# Does the field's help grow with time?

In a hot semiconductor, electrons spread ahead of the charged donors, and the resulting field pulls the donors along. In this idealized model, the field multiplies the donor flux by $h$, which depends on the donor concentration $N$ relative to the intrinsic carrier density $n_i$. Leila and Tomás are discussing how a weak ripple in $N$ fades.

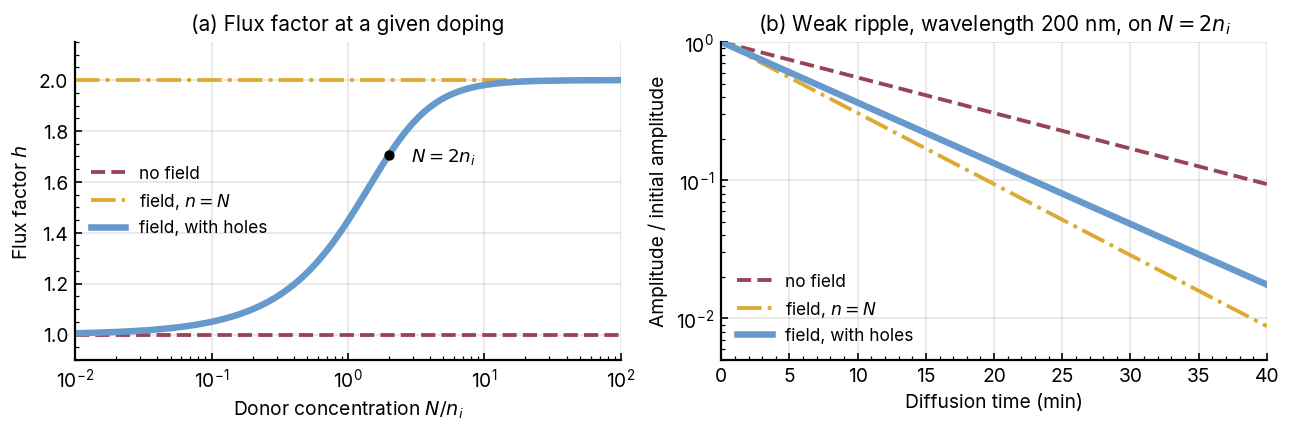

**Leila:** In (b), the blue and dashed red lines keep separating. So the field helps more and more as time passes.

**Tomás:** I say its help is constant. Both lines are straight on a logarithmic axis, so each ripple loses a fixed fraction per minute. Follow the $10^{-1}$ gridline: the dashed line reaches it at about 39 min. Divide that by the blue line's time.

**Leila:** That gives the height of the black dot in (a)! So $h$ is a ratio of decay rates, and the gap is just a constant advantage adding up.

**Tomás:** Yes. The ripple is weak, so $N$ stays close to $2n_i$ and $h$ stays at the dot.

**Leila:** And yellow is faster because it sets the electron density $n$ equal to $N$, ignoring the holes that weaken the field?

**Tomás:** Right. Now move the dot to $N=10n_i$. Where would blue run in (b), with the same diffusivity?

**Leila:** Almost on yellow.